# The random-phase approximation by two routes

## Premises

**Student:** One route to the random-phase approximation (RPA) linearises an operator equation, and the other selects diagrams. Why should two different truncations give the same function?

**Lecturer:** We will derive both from one Hamiltonian and compare them order by order. Use Hartree atomic units, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$. Take spin-unpolarised electrons of density $n$ in a periodic box of volume $V\to\infty$. A rigid, uniform positive background cancels the zero-wavevector part of the Coulomb interaction. With $\epsilon_{\mathbf k}=k^2/2$ and $v_{\mathbf p}=4\pi/p^2$,

$$H=\sum_{\mathbf k\sigma}\epsilon_{\mathbf k}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}+\frac1{2V}\sum_{\mathbf p\ne0}v_{\mathbf p}\left(\rho_{-\mathbf p}\rho_{\mathbf p}-\hat N\right),\qquad \rho_{\mathbf p}=\sum_{\mathbf k\sigma}c^\dagger_{\mathbf k\sigma}c_{\mathbf k+\mathbf p,\sigma}.\tag{1}$$

Call the second sum $H_{\rm int}$; subtracting the number operator $\hat N$ removes each electron's interaction with itself. The reference state is the Fermi sea, with occupation $n_{\mathbf k}=1$ below $k_F=(3\pi^2n)^{1/3}$ and $0$ above, and $\epsilon_F=k_F^2/2$.

**Student:** And which quantity are the two routes supposed to agree on?

**Lecturer:** The density response $\chi(q,z)$. Apply a weak potential energy $Ue^{i\mathbf q\cdot\mathbf r-izt}$ plus its complex conjugate, with $\mathbf q\neq0$ and $\operatorname{Im}z>0$, so that it vanishes in the distant past. It adds $Ue^{-izt}\rho_{-\mathbf q}$ and the adjoint of this term to $H$. To first order in $U$, define

$$\langle\rho_{\mathbf q}\rangle/V=\delta n\,e^{-izt},\qquad \delta n=\chi U.$$

Write $v$ for $v_{\mathbf q}$. If a test density $n_t$ produces $U=vn_t$, the total electrostatic potential energy is $U+v\,\delta n$. Setting this equal to $Wn_t$ defines the screened interaction,

$$W=v+v\chi v.\tag{2}$$

## The equation of motion

**Lecturer:** The perturbation does not depend on spin, so suppress the spin label and define

$$A_{\mathbf k}=c^\dagger_{\mathbf k}c_{\mathbf k+\mathbf q},\qquad \Delta_{\mathbf k}=\epsilon_{\mathbf k+\mathbf q}-\epsilon_{\mathbf k},\qquad d_{\mathbf k}=n_{\mathbf k}-n_{\mathbf k+\mathbf q}.$$

By Heisenberg's equation, $i\dot A_{\mathbf k}$ is the commutator of $A_{\mathbf k}$ with the perturbed Hamiltonian. The fermion anticommutation rules give

$$[c_1^\dagger c_2,c_3^\dagger c_4]=\delta_{23}\,c_1^\dagger c_4-\delta_{14}\,c_3^\dagger c_2.$$

The kinetic energy therefore contributes $\Delta_{\mathbf k}A_{\mathbf k}$. The perturbation contributes $Ue^{-izt}(c^\dagger_{\mathbf k}c_{\mathbf k}-c^\dagger_{\mathbf k+\mathbf q}c_{\mathbf k+\mathbf q})$, whose first-order average is $d_{\mathbf k}Ue^{-izt}$. Its adjoint contributes operators that change the momentum by $2\mathbf q$, and these average to zero in the Fermi sea.

For the interaction, (1) gives $[c_{\mathbf k},H_{\rm int}]=V^{-1}\sum_{\mathbf p\neq0}v_{\mathbf p}\rho_{\mathbf p}c_{\mathbf k-\mathbf p}$. This relation, its adjoint and the product rule yield

$$[A_{\mathbf k},H_{\rm int}]=\frac1V\sum_{\mathbf p\ne0}v_{\mathbf p}\left(c^\dagger_{\mathbf k}\,\rho_{\mathbf p}\,c_{\mathbf k+\mathbf q-\mathbf p}-c^\dagger_{\mathbf k+\mathbf p}\,\rho_{\mathbf p}\,c_{\mathbf k+\mathbf q}\right).\tag{3}$$

**Student:** Each of those terms has four fermion operators. You started with two, so the equation does not close.

**Lecturer:** We close it with our first approximation, which is to factorise the averages as in a Slater determinant:

$$\langle c_1^\dagger c_2^\dagger c_3c_4\rangle\to\langle c_1^\dagger c_4\rangle\langle c_2^\dagger c_3\rangle-\langle c_1^\dagger c_3\rangle\langle c_2^\dagger c_4\rangle.\tag{4}$$

The first product is the direct term and the second is the exchange term. At zeroth order in $U$, $\langle c^\dagger_{\mathbf k}c_{\mathbf k'}\rangle=n_{\mathbf k}\delta_{\mathbf k\mathbf k'}$. At first order, write $\langle A_{\mathbf k}\rangle=a_{\mathbf k}e^{-izt}$, so that $\delta n=(2/V)\sum_{\mathbf k}a_{\mathbf k}$, where the 2 counts spins. Linearising means keeping the products with one factor of each order.

**Student:** The sum in (3) runs over every $\mathbf p$. What entitles you to single out $\mathbf p=\mathbf q$?

**Lecturer:** In the direct term, linearisation does it. That term is

$$\frac1V\sum_{\mathbf p\neq0}v_{\mathbf p}\langle\rho_{\mathbf p}\rangle\left(\langle c^\dagger_{\mathbf k}c_{\mathbf k+\mathbf q-\mathbf p}\rangle-\langle c^\dagger_{\mathbf k+\mathbf p}c_{\mathbf k+\mathbf q}\rangle\right).$$

Since $\langle\rho_{\mathbf p}\rangle$ vanishes in the uniform state, the bracket must be taken at zeroth order. There it is zero unless $\mathbf p=\mathbf q$, and the amplitude left over is $d_{\mathbf k}v\,\delta n$.

In the exchange term every $\mathbf p$ survives, and all four operators carry the same spin. Apart from the factor $v_{\mathbf p}/V$, the first term of (3) gives $-n_{\mathbf k}a_{\mathbf k-\mathbf p}-n_{\mathbf k+\mathbf q-\mathbf p}a_{\mathbf k}$. The second gives $n_{\mathbf k+\mathbf p}a_{\mathbf k}+n_{\mathbf k+\mathbf q}a_{\mathbf k+\mathbf p}$. Put $\mathbf k'=\mathbf k-\mathbf p$ in the first pair and $\mathbf k'=\mathbf k+\mathbf p$ in the second. The linearised equation becomes

$$(z-\Delta_{\mathbf k})\,a_{\mathbf k}=d_{\mathbf k}\,(U+v\,\delta n)+X_{\mathbf k},\tag{5}$$

$$X_{\mathbf k}=-\frac1V\sum_{\mathbf k'\neq\mathbf k}v_{\mathbf k-\mathbf k'}\left(d_{\mathbf k}a_{\mathbf k'}-d_{\mathbf k'}a_{\mathbf k}\right).\tag{6}$$

Our second approximation is to drop $X_{\mathbf k}$. Divide (5) by $z-\Delta_{\mathbf k}$ and sum over wavevector and spin:

$$\delta n=\chi_0\,(U+v\,\delta n),\qquad \chi_0(q,z)=\frac2V\sum_{\mathbf k}\frac{d_{\mathbf k}}{z-\Delta_{\mathbf k}}.\tag{7}$$

Solving for $\delta n$ and using (2) gives

$$\boxed{\chi=\frac{\chi_0}{1-v\chi_0},\qquad W=\frac{v}{1-v\chi_0}.}\tag{8}$$

## The ring sum

**Student:** Now get that from diagrams, without borrowing anything from (7).

**Lecturer:** Work in imaginary time $\tau$ at inverse temperature $\beta$, with $n_{\mathbf k}$ the Fermi function at chemical potential $\epsilon_F$, and let $\beta\to\infty$ in each diagram. By the Kubo formula and the Lehmann representation, the equilibrium response at $z=i\nu$, with $\nu$ a positive multiple of $2\pi/\beta$, is

$$\chi(q,i\nu)=-\frac1V\int_0^\beta d\tau\,e^{i\nu\tau}\langle T_\tau\,\rho_{\mathbf q}(\tau)\rho_{-\mathbf q}(0)\rangle,\tag{9}$$

where $T_\tau$ orders the operators in $\tau$. Call two density operators fully contracted with each other a ring. Without interaction, Wick's theorem gives the average in (9) as a single ring,

$$2\sum_{\mathbf k}n_{\mathbf k}(1-n_{\mathbf k+\mathbf q})\,e^{-\Delta_{\mathbf k}\tau}.$$

Because $e^{i\nu\beta}=1$, the time integral is $(e^{-\beta\Delta_{\mathbf k}}-1)/(i\nu-\Delta_{\mathbf k})$. The Fermi function obeys

$$n_{\mathbf k}(1-n_{\mathbf k+\mathbf q})\left(1-e^{-\beta\Delta_{\mathbf k}}\right)=d_{\mathbf k}.$$

Hence (9) returns the $\chi_0(q,i\nu)$ of (7), and the Fourier transform of one ring is $-V\chi_0$.

Next expand in $H_{\rm int}$. By the linked-cluster theorem, the connected contractions remain. Each interaction is a line with a density operator at either end. The approximation on this route is to keep the open chains: $m$ lines joining $m+1$ rings between the two external densities.

**Student:** Order $m$ comes with $1/m!$, and each interaction with a factor $1/2$. That does not look like a geometric series.

**Lecturer:** Count the chains. The $m$ lines can be placed along the chain in $m!$ orders, and each line has two orientations, which makes $m!\,2^m$ equal contractions. Each ring conserves momentum and frequency, so every line carries $\mathbf q$ and $\nu$, and the time convolutions become products. Density operators contain two fermion operators each, so reordering them under $T_\tau$ adds no sign. The term of order $m$ is

$$\chi^{(m)}=-\frac1V\,\frac{(-1)^m}{m!}\left(\frac v{2V}\right)^m m!\,2^m\,(-V\chi_0)^{m+1}=\chi_0\,(v\chi_0)^m.\tag{10}$$

Summing these terms and using (2),

$$\chi=\chi_0+\chi_0v\chi_0+\dots,\qquad W=v+v\chi_0v+v\chi_0v\chi_0v+\dots\tag{11}$$

Now solve (7) by iteration in $v$. The start is $\delta n^{(0)}=\chi_0U$, and each step is $\delta n^{(m)}=\chi_0v\,\delta n^{(m-1)}$. Thus $\delta n^{(m)}=\chi^{(m)}U$ for every $m$. Each use of the direct term adds one line and one ring, and the two routes give the same series term by term.

## Convergence

**Student:** But (11) converges for $|v\chi_0|<1$, and $v$ grows as $1/q^2$. Where the series diverges, how can it be equivalent to (8)?

**Lecturer:** By analytic continuation. The substitution $\mathbf k\to-\mathbf k-\mathbf q$ reverses the signs of both $d_{\mathbf k}$ and $\Delta_{\mathbf k}$. Averaging the two forms of the sum in (7) gives

$$\chi_0(q,z)=\frac2V\sum_{\mathbf k}\frac{d_{\mathbf k}\Delta_{\mathbf k}}{z^2-\Delta_{\mathbf k}^2}.\tag{12}$$

The weights $d_{\mathbf k}\Delta_{\mathbf k}$ are non-negative, because the occupation does not increase with energy. Shifting the summation variable gives their total:

$$\frac2V\sum_{\mathbf k}d_{\mathbf k}\Delta_{\mathbf k}=\frac2V\sum_{\mathbf k}n_{\mathbf k}\left(\epsilon_{\mathbf k+\mathbf q}+\epsilon_{\mathbf k-\mathbf q}-2\epsilon_{\mathbf k}\right)=nq^2.$$

On the imaginary axis, therefore,

$$0<-v\chi_0(q,i\nu)\le\frac{\omega_p^2}{\nu^2},\qquad \omega_p^2=4\pi n.\tag{13}$$

As $\beta\to\infty$ the allowed frequencies fill that axis, and the ring series converges to (8) on the whole half-line $\nu>\omega_p$, for every $q$.

**Student:** A zero of $1-v\chi_0$ could still obstruct the continuation.

**Lecturer:** There is none in the upper half-plane. By (12), $\chi_0$ is analytic there, and $\operatorname{Im}\chi_0$ equals $-\operatorname{Im}(z^2)$ times a positive sum. A zero would therefore have to lie on the imaginary axis, where (13) gives $1-v\chi_0>1$. So (8) is analytic for $\operatorname{Im}z>0$, and by the identity theorem it is the unique analytic continuation of the ring sum. Real frequencies are reached as $z\to\omega+i0$.

For $q\to0$ at fixed $z$, (12) gives $v\chi_0\to\omega_p^2/z^2$. Then $W/v\to z^2/(z^2-\omega_p^2)$, which has the plasmon pole at $z=\omega_p$. No finite partial sum of the powers of $\omega_p^2/z^2$ has that pole.

## The dropped exchange term

**Student:** You threw away $X_{\mathbf k}$, although it is of the same order in the Coulomb interaction as the term you kept. How large is it?

**Lecturer:** Take $z\to0$ first and then work to leading order in $q/k_F$. In this limit $\Delta_{\mathbf k}=\mathbf q\cdot\mathbf k$ and $d_{\mathbf k}=\Delta_{\mathbf k}\,\delta(\epsilon_{\mathbf k}-\epsilon_F)$. The solution of (5) without exchange then has the form

$$a_{\mathbf k}=-b\,\delta(\epsilon_{\mathbf k}-\epsilon_F),\qquad \delta n=-N_0b,$$

where $b$ is independent of $\mathbf k$ and $N_0=k_F/\pi^2$ is the density of states per volume at $\epsilon_F$ for both spins. Inserting this in (6) gives

$$X_{\mathbf k}=b\,\delta(\epsilon_{\mathbf k}-\epsilon_F)\,\frac1V\sum_{\mathbf k'}\delta(\epsilon_{\mathbf k'}-\epsilon_F)\,v_{\mathbf k-\mathbf k'}\;\mathbf q\cdot(\mathbf k-\mathbf k').$$

Both wavevectors lie on the Fermi sphere. If $\theta$ is the angle between them, $v_{\mathbf k-\mathbf k'}=2\pi/[k_F^2(1-\cos\theta)]$. Averaging over the azimuth about $\mathbf k$ turns $\mathbf q\cdot(\mathbf k-\mathbf k')$ into $\Delta_{\mathbf k}(1-\cos\theta)$. The angular factors cancel, and the remaining sum over the states of one spin gives $N_0/2$:

$$X_{\mathbf k}=-\frac{\pi}{k_F^2}\,d_{\mathbf k}\,\delta n,\qquad \frac{X_{\mathbf k}}{d_{\mathbf k}v\,\delta n}=-\frac{q^2}{4k_F^2}.\tag{14}$$

**Student:** So the exchange ladder is smaller than the direct term by about $(q/k_F)^2$?

**Lecturer:** That estimate needs both parts of (6). The part containing $a_{\mathbf k'}$ scatters the electron–hole pair from $\mathbf k'$ to $\mathbf k$, and its iteration generates the ladder. The part containing $a_{\mathbf k}$ equals $(\Sigma_{\mathbf k+\mathbf q}-\Sigma_{\mathbf k})a_{\mathbf k}$, where $\Sigma_{\mathbf k}=-V^{-1}\sum_{\mathbf k'}v_{\mathbf k-\mathbf k'}n_{\mathbf k'}$ is the exchange self-energy. In our limit the ladder part alone contains $\int_0^\pi\sin\theta\,d\theta/(1-\cos\theta)$, which diverges logarithmically at $\theta=0$. The self-energy part cancels this divergence. The ratio (14) belongs to their sum, under the premises of factorisation (4), zero frequency and leading order in $q/k_F$.

## Beryllium as jellium

**Student:** Then give me a number. How does the second ring compare with the first?

**Lecturer:** By (11), the two-ring term of $W$ divided by the one-ring term is $v\chi_0$; we evaluate it at zero frequency. Apply $\mathbf k\to-\mathbf k-\mathbf q$ to the $n_{\mathbf k+\mathbf q}$ part of (7) and let $z\to0$. This leaves the principal value of $-(4/V)\sum_{\mathbf k}n_{\mathbf k}/\Delta_{\mathbf k}$, and the angular integral gives

$$\chi_0(q,0)=-\frac1{\pi^2q}\int_0^{k_F}k\,\ln\left|\frac{2k+q}{2k-q}\right|dk.$$

Integrate by parts, taking $(k^2-q^2/4)/2$ as the antiderivative of $k$. With $x=q/2k_F$,

$$\chi_0(q,0)=-N_0F(x),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|,$$

$$v\chi_0(q,0)=-\frac{4}{\pi k_F}\left(\frac{k_F}{q}\right)^2F(x).\tag{15}$$

Model beryllium as jellium with an assumed density parameter $r_s$ = 1.87, defined by $4\pi r_s^3n/3=1$; the numbers that follow belong to this model. Then $k_F=(9\pi/4)^{1/3}/r_s$ is 1.03 inverse bohr. At $q/k_F$ = 0.2, we have $F$ = 0.9967, and (15) gives $v\chi_0$ = −30.9.

**Student:** So the second ring is 30.9 times as large as the first, with the opposite sign. The partial sums of $W/v$ run 1, −29.9, 926, and the static series diverges.

**Lecturer:** Yes, and by (13) the same series converges at imaginary frequencies above the plasma frequency, which corresponds here to 18.4 eV. Continuing its sum to zero frequency gives the value that the equation of motion gives directly, $W/v=1/(1-v\chi_0)$ = 0.0313. At this wavevector the leading-order formula (14) makes the dropped exchange term 0.010 times the direct term in magnitude, while the second ring, which both routes keep, is 30.9 times the first.

The partial sums of (11) close in on the full result (8) for $\nu>\omega_p$, but from just below $\omega_p$ downwards, where $|v\chi_0|>1$, more rings only take them further from it. The curves show $W/v$ at $z=i\nu$ for $r_s$ = 1.87 and $q/k_F$ = 0.2, with $\chi_0$ from (12) and the series cut off after two, four and six rings. The full result passes smoothly through the frequency at which the series stops converging.

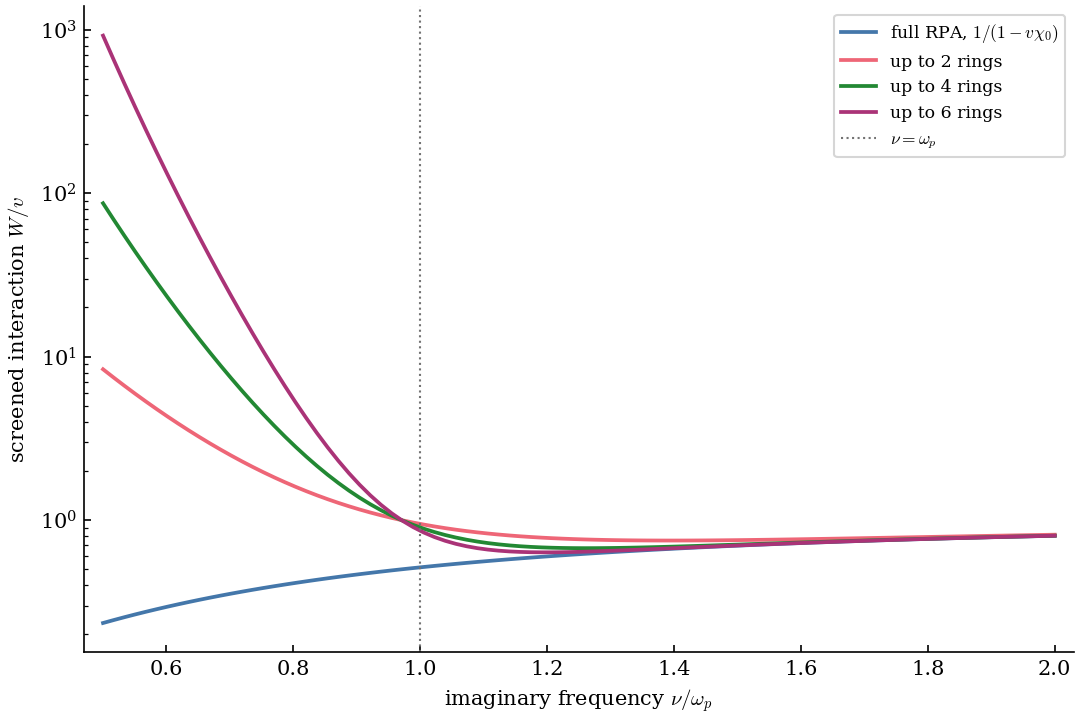

